Question: Where do the TOSS and PASS pulse times come from? (¹³C of hexamethylbenzene at 3 kHz)

I am working on the following problem and cannot see how the timing equations arise.

A powder of hexamethylbenzene spins at ν_r = 3 kHz about an axis at the magic angle to the static field. The ¹³C Larmor frequency is ν₀ = 100 MHz. A ring carbon is represented by a model site: an isolated spin ½ with an axially symmetric shift tensor, an assumed anisotropy δ = −100 ppm (the principal value along the unique axis minus the isotropic shift) and an assumed isotropic offset ν_iso = 5 kHz from the carrier. A methyl carbon is represented by a second such site, with an assumed anisotropy of −10 ppm and any offset. Couplings and relaxation are left out. At time zero every crystallite has the same transverse magnetisation. The π pulses are ideal: they are instantaneous and rotate the spins about the axis of that initial magnetisation.

(a) Derive the conditions on the times of n π pulses for TOSS (total suppression of sidebands) and for PASS (phase-adjusted spinning sidebands).

(b) Find the times of a four-pulse TOSS sequence in microseconds.

(c) Find the times of five-pulse PASS sequences that last one rotor period, for the pitches Θ = 0, π/2, π and 3π/2.

(d) Find the line amplitudes in the ordinary, TOSS and PASS spectra. Does TOSS move all the sideband intensity into the centreband?

Answer

Both sets of conditions come from one formula for the phase of a single crystallite after n pulses, equation (7) below. The pulse times will depend on the spinning rate and the pitch. The amplitudes rest on the assumed shift parameters, so they belong to the model sites and not to hexamethylbenzene itself.

Conventions and the phase of one crystallite

Write ω_r = 2πν_r = 1.88 × 10⁴ rad/s. The rotor period is τ_r = 1/ν_r = 333.33 µs. The rotor phase θ is ω_r times the time elapsed since the magnetisation was prepared.

Let s = exp(iΦ) be the complex transverse magnetisation in the rotating frame, with s = 1 at time zero. Its sense is chosen so that Φ grows at the rate ω, the offset from the carrier, counted positive towards larger shift. A term exp(iωt) in the signal is then a line at ω. To first order in the shift,

ω = ω_iso + ω_A (3cos²χ − 1)/2,

where ω_iso = 2πν_iso, ω_A = 2πν₀δ, and χ is the angle between the unique axis of the tensor and the field.

Let β be the angle between the unique axis and the rotor axis. Let φ = γ + θ be the azimuth of the unique axis about the rotor axis, measured from the azimuth of the field, so that γ is its value at time zero. The magic angle has the cosine 1/√3, which gives

cos χ = (1/√3) cos β + √(2/3) sin β cos φ.

On squaring, the constant part of 3cos²χ − 1 cancels and leaves

ω = ω_iso + (ω_A/2)(√2 sin 2β cos φ + sin²β cos 2φ).   (1)

Integrating (1) over time shows that the phase gained between two rotor phases is the difference of the values of

Ψ(θ) = εθ + ξ(γ + θ),
ξ(φ) = A sin φ + B sin 2φ,   (2)

with

ε = ω_iso/ω_r,   κ = ω_A/ω_r,   A = (κ/√2) sin 2β,   B = (κ/4) sin²β.

For the ring site ν₀δ = −10 kHz, so κ = −3.33 and ε = 1.67. For the methyl site κ = −0.333.

The spectrum without pulses

The function exp(iξ) is periodic in φ. Apply the Jacobi–Anger expansion, exp(ix sin φ) = Σ_k J_k(x) exp(ikφ), to both terms of ξ and collect equal harmonics:

exp[iξ(φ)] = Σ_N F_N exp(iNφ),
F_N = Σ_k J_(N−2k)(A) J_k(B).   (3)

Here J_k is the Bessel function of the first kind, and N and k run over all integers. The F_N are real and depend on β. Since exp(iξ) has modulus 1, Parseval's theorem gives Σ_N F_N² = 1.

In a powder γ is uniformly distributed at each β. The mean of exp[i(N − N′)γ] is 1 for N = N′ and zero otherwise. For any two angles x and y, (3) therefore gives

mean over γ of exp[iξ(γ + x) − iξ(γ + y)] = Σ_N F_N² exp[iN(x − y)].   (4)

Without pulses the phase at time t is Ψ(ω_r t) − Ψ(0). Putting x = ω_r t and y = 0 in (4) and averaging over β, we get the powder signal

s(t) = Σ_N I_N exp[i(ω_iso + Nω_r)t],   I_N = ⟨F_N²⟩.   (5)

The brackets stand for ½∫ … sin β dβ from 0 to π. Equation (5) describes a centreband (N = 0) and sidebands spaced by ν_r, with amplitudes that add up to 1.

(a) The timing equations

An ideal π pulse about the real axis turns s into its complex conjugate s*, so it replaces Φ by −Φ. Apply pulses at the rotor phases 0 < θ₁ < … < θ_n, and start the acquisition at θ_T, after the last pulse. From here on t is the time since the start of the acquisition, so that θ = θ_T + ω_r t.

The phase gained in each free interval is reversed once by every later pulse. The last interval enters with a plus sign, the one before it with a minus sign, and so on back to the first, which enters with (−1)ⁿ. Each Ψ(θ_q) ends one interval and begins the next, and these two have opposite signs, so it appears twice with the sign −(−1)^(n−q). Hence

Φ = Ψ(θ) − (−1)ⁿ [Ψ(0) + 2 Σ_q (−1)^q Ψ(θ_q)],   (6)

where q runs from 1 to n. Insert (2) and write each sine as the imaginary part of an exponential:

Φ = ω_iso t + εD + ξ(γ + θ_T + ω_r t) − (−1)ⁿ Im[A S₁ exp(iγ) + B S₂ exp(2iγ)].   (7)

The pulse times enter through the three quantities

D = θ_T − 2(−1)ⁿ Σ_q (−1)^q θ_q,
S_m = 1 + 2 Σ_q (−1)^q exp(imθ_q),   m = 1, 2.   (8)

The shift echo. The term εD gives each site a phase proportional to its offset. It vanishes for all offsets if D = 0, that is, if

θ_T = 2(−1)ⁿ Σ_q (−1)^q θ_q.   (9)

We impose this condition in both experiments.

TOSS. The last term of (7) vanishes for every orientation if

1 + 2 Σ_q (−1)^q exp(imθ_q) = 0   for m = 1, 2.   (10)

With (9) and (10) the phase is ω_iso t + ξ(γ + θ_T + ω_r t), and by (3) one crystallite gives

s(t) = exp(iω_iso t) Σ_N F_N exp[iN(γ + θ_T + ω_r t)].   (11)

A single crystallite thus still has sidebands. Sideband N carries the factor exp(iNγ), however, and for N ≠ 0 this averages to zero over a uniform distribution of γ. The powder signal is

s(t) = ⟨F₀⟩ exp(iω_iso t).   (12)

The centreband is the one line left. Its amplitude is ⟨F₀⟩, whereas in the ordinary spectrum it is ⟨F₀²⟩.

PASS. Choose an angle Θ, the pitch, and require instead

1 + 2 Σ_q (−1)^q exp(imθ_q) = (−1)ⁿ exp[im(θ_T + Θ)]   for m = 1, 2.   (13)

The two factors (−1)ⁿ cancel in (7), and its last term becomes −ξ(γ + θ_T + Θ). Together with (9),

Φ = ω_iso t + ξ(γ + θ_T + ω_r t) − ξ(γ + θ_T + Θ).

Now use (4) with x = θ_T + ω_r t and y = θ_T + Θ, and average over β:

s(t) = Σ_N I_N exp(−iNΘ) exp[i(ω_iso + Nω_r)t].   (14)

Every line keeps the magnitude it has in (5), and sideband N is shifted in phase by −NΘ in the present sign convention.

Equations (9), (10) and (13) contain no shift parameter, so one set of times serves both sites. A general symmetric shift tensor is a sum of three axial ones along its principal axes. Its frequency therefore contains the same two harmonics of the rotor phase, and the same times serve for it too.

(b) Four-pulse TOSS

Equations (9) and (10) are five real equations. With n = 4 there are five unknowns, the four pulse phases and θ_T. The imaginary parts of (10) vanish if the pulses are paired as

θ₃ = 2π − θ₁,   θ₄ = 4π − θ₂.

The extra turn in θ₄ keeps the fourth pulse behind the third. What remains of (10) is

1 − 4 cos mθ₁ + 4 cos mθ₂ = 0.

For m = 1 this says cos θ₁ − cos θ₂ = 1/4. For m = 2, with cos 2θ = 2cos²θ − 1, it says cos²θ₁ − cos²θ₂ = 1/8. Dividing the second relation by the first gives cos θ₁ + cos θ₂ = 1/2, and so

cos θ₁ = 3/8,   cos θ₂ = 1/8.

Taking both angles in the first quadrant puts the four pulses in the right order. The echo condition (9) then gives

θ_T = 2(−θ₁ + θ₂ − θ₃ + θ₄) = 2(2π) = 4π,

so the acquisition starts after two rotor periods. Each time is θ/ω_r = (θ/2π) τ_r:

Pulse 1:  0.1888 τ_r = 62.94 µs
Pulse 2:  0.2301 τ_r = 76.68 µs
Pulse 3:  0.8112 τ_r = 270.39 µs
Pulse 4:  1.7699 τ_r = 589.98 µs
Acquisition:  2 τ_r = 666.67 µs

As a check, take the ring site in a crystallite with β = π/3 and γ = π/4. Integrating (1) over the five free intervals gives phase gains of 2.616, 0.855, 8.339, 10.651 and -1.516 rad. With the signs +, −, +, −, + they add up to -2.068 rad. Equation (7) predicts ξ(π/4 + 4π) = -2.068 rad at t = 0, in agreement.

By (11), this crystallite has a centreband of magnitude 0.185, and its sidebands N = −1 and N = +1 have the magnitudes 0.302 and 0.724. These sidebands are cancelled by the crystallites with the same β and other values of γ.

(c) Five-pulse PASS

Fixing θ_T = 2π removes one unknown, so we take n = 5 to have five again. Put z_q = exp(iθ_q) and w = exp(iΘ). Equations (13) and (9) become

z₁ + z₃ + z₅ − z₂ − z₄ = (1 + w)/2,
z₁² + z₃² + z₅² − z₂² − z₄² = (1 + w²)/2,
θ₁ − θ₂ + θ₃ − θ₄ + θ₅ = π.   (15)

They are symmetric in the odd pulses and in the even pulses separately, so introduce

e₁ = z₁ + z₃ + z₅,   e₂ = z₁z₃ + z₁z₅ + z₃z₅,   e₃ = z₁z₃z₅,
f₁ = z₂ + z₄,   f₂ = z₂z₄.

Every z_q has modulus 1, so z_q* = 1/z_q. It follows that e₂ = e₃e₁* and f₁ = f₂f₁*.

The third line of (15) gives e₃ = −f₂. Nothing is lost in this step: for pulses in the right order within one period the alternating sum lies between 0 and 2π, so its value modulo 2π fixes it. The first line of (15) gives

e₁ = f₁ + (1 + w)/2,

and therefore

e₂ = −f₂e₁* = −f₁ − f₂(1 + w*)/2.

The left side of the second line is e₁² − 2e₂ − f₁² + 2f₂. When e₁ and e₂ are inserted, f₁² cancels and the equation becomes linear:

u f₁ + u* f₂ = v,   with u = 3 + w and v = (1 − w)²/4.

Taking the complex conjugate and multiplying by f₂ gives a second linear equation, u* f₁ + u = v* f₂. The solution of the pair is

f₂ = (u² + u* v)/[(u*)² + u v*],   f₁ = (v − u* f₂)/u.   (16)

The denominator of f₂ cannot vanish, because |u| ≥ 2 and |v| ≤ 1. It is the conjugate of the numerator, so |f₂| = 1 as required.

For the even pulses write θ₂ = σ − d and θ₄ = σ + d. Then f₁ = 2 cos d exp(iσ) and f₂ = exp(2iσ), and we take σ = arg f₁ and cos d = |f₁|/2.

The odd pulses are the roots of z³ − e₁z² + e₂z − e₃ = 0, which now reads

z³ − e₁z² − f₂e₁* z + f₂ = 0.

Put z = exp(iθ) and divide by exp[i(3θ/2 + σ)]. The four terms form two conjugate pairs, and the equation takes the real form

cos(3θ/2 − σ) = Re{e₁ exp[i(θ/2 − σ)]}.   (17)

Pitch 0. Here u = 4 and v = 0, so f₂ = 1, f₁ = −1 and e₁ = 0. This gives σ = π and d = π/3, and the cubic is z³ = −1. The pulses are evenly spaced, θ_q = qπ/3.

Pitch π. Here u = 2 and v = 1, so f₂ = 1 and f₁ = e₁ = −1/2. This gives σ = π and cos d = 1/4, and the cubic factorises as (z + 1)(z² − z/2 + 1). The five phases are d, π − d, π, π + d and 2π − d, with d = 1.3181 rad.

Pitch π/2. Here u = 3 + i and v = −i/2, and (16) gives

f₂ = 0.4706 + 0.8824 i,
f₁ = -0.9559 − 0.5735 i,
e₁ = -0.4559 − 0.0735 i.

Hence σ = 3.6820 rad and d = 0.9796 rad, so that θ₂ = 2.7024 rad and θ₄ = 4.6616 rad. Solving (17) numerically in the three intervals into which these divide the period gives θ₁ = 1.6911 rad, θ₃ = 3.4296 rad and θ₅ = 5.3849 rad.

Pitch 3π/2. Replace each θ_q by 2π − θ_(6−q). This conjugates the left sides of the first two lines of (15) and keeps the alternating sum at π. The sequence for 3π/2 is thus the time reverse of the sequence for π/2.

Dividing by ω_r gives the times of pulses 1 to 5:

Θ = 0:  55.56, 111.11, 166.67, 222.22, 277.78 µs
Θ = π/2:  89.72, 143.37, 181.95, 247.31, 285.68 µs
Θ = π:  69.93, 96.74, 166.67, 236.59, 263.41 µs
Θ = 3π/2:  47.66, 86.03, 151.39, 189.96, 243.62 µs

In all four cases the acquisition starts at 333.33 µs.

(d) Amplitudes

Replacing β by π − β reverses A and leaves B unchanged, which multiplies F_N in (3) by (−1)^N. The averages of F₀ and F_N² can therefore be taken over half the range:

I_N = ∫ F_N² sin β dβ,   ⟨F₀⟩ = ∫ F₀ sin β dβ,   with β from 0 to π/2.

Numerical integration for the ring site gives the following lines. Each row lists the order, the position ν_iso + Nν_r, the ordinary amplitude I_N, and the factor exp(−iNΘ) by which PASS multiplies it at Θ = π/2.

N = −4:  -7.0 kHz,  0.0138,  +1
N = −3:  -4.0 kHz,  0.0417,  −i
N = −2:  -1.0 kHz,  0.1434,  −1
N = −1:  2.0 kHz,  0.1045,  +i
N = 0:  5.0 kHz,  0.2277,  +1
N = +1:  8.0 kHz,  0.3610,  −i
N = +2:  11.0 kHz,  0.0911,  −1
N = +3:  14.0 kHz,  0.0114,  +i
N = +4:  17.0 kHz,  0.0020,  +1

These nine amplitudes add up to 0.9968, and by Parseval's theorem the remainder lies in the higher orders.

The PASS factors allow the orders to be separated. Multiply the signal (14) for each of the four pitches by exp(iLΘ), with L an integer, and take the mean of the four. The mean of exp[i(L − N)Θ] is 1 when N − L is a multiple of 4 and zero otherwise. With L = 0, for example, the orders ±1, ±2 and ±3 drop out, while the orders 0 and ±4 keep the amplitudes listed above. In the same way K equally spaced pitches sort the orders modulo K.

For TOSS the ring site has the centreband amplitude

⟨F₀⟩ = 0.381.

This exceeds the ordinary centreband, I₀ = 0.228, but the gain is just 20 % of the total sideband amplitude 1 − I₀.

So TOSS does not move all the sideband intensity into the centreband, and this holds for any κ ≠ 0. Because ξ is odd in φ, F₀ is the mean of cos ξ over φ, which is below 1 unless ξ vanishes identically. The Cauchy–Schwarz inequality adds the bound |⟨F₀⟩| ≤ √I₀, which is 0.477 for the ring site.

For small κ, expand the cosine. The mean of ξ² over φ is (A² + B²)/2, so F₀ = 1 − (A² + B²)/4 + O(κ⁴). With ⟨sin²2β⟩ = ⟨sin⁴β⟩ = 8/15 this gives

⟨F₀⟩ = 1 − 3κ²/40 + O(κ⁴),
I₀ = 1 − 3κ²/20 + O(κ⁴).

To order κ², TOSS returns half of the sideband amplitude to the centreband. For the methyl site the expansion gives ⟨F₀⟩ = 0.9917, and the numerical integral gives 0.9917.

For equal initial magnetisations of the two model sites, the TOSS centrebands at 3 kHz therefore stand in the ratio ring : methyl = 0.385 : 1. In PASS the magnitudes of the lines of each site add up to 1, so their sums keep the ratio 1 : 1.

The spinning rate ν_r is varied in the figure, which shows the TOSS and ordinary centrebands of the ring site with ν₀δ held at −10 kHz. At 3 kHz the TOSS amplitude ⟨F₀⟩ lies well below (1 + I₀)/2, the value it would have if half of the sideband amplitude were returned to the centreband. With faster spinning it approaches that curve from below, and it comes close to 1 only where the sidebands are already weak.

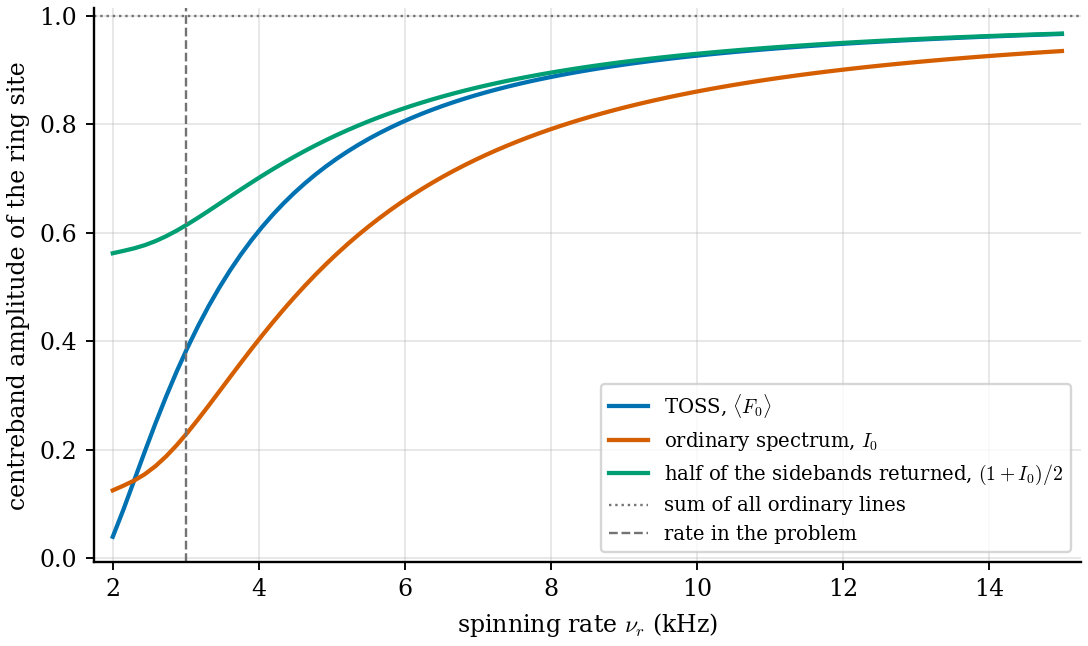

These results hold under the premises used: a first-order shift, steady spinning at the magic angle, ideal π pulses, no couplings or relaxation, and a uniform powder whose crystallites start with the same transverse magnetisation.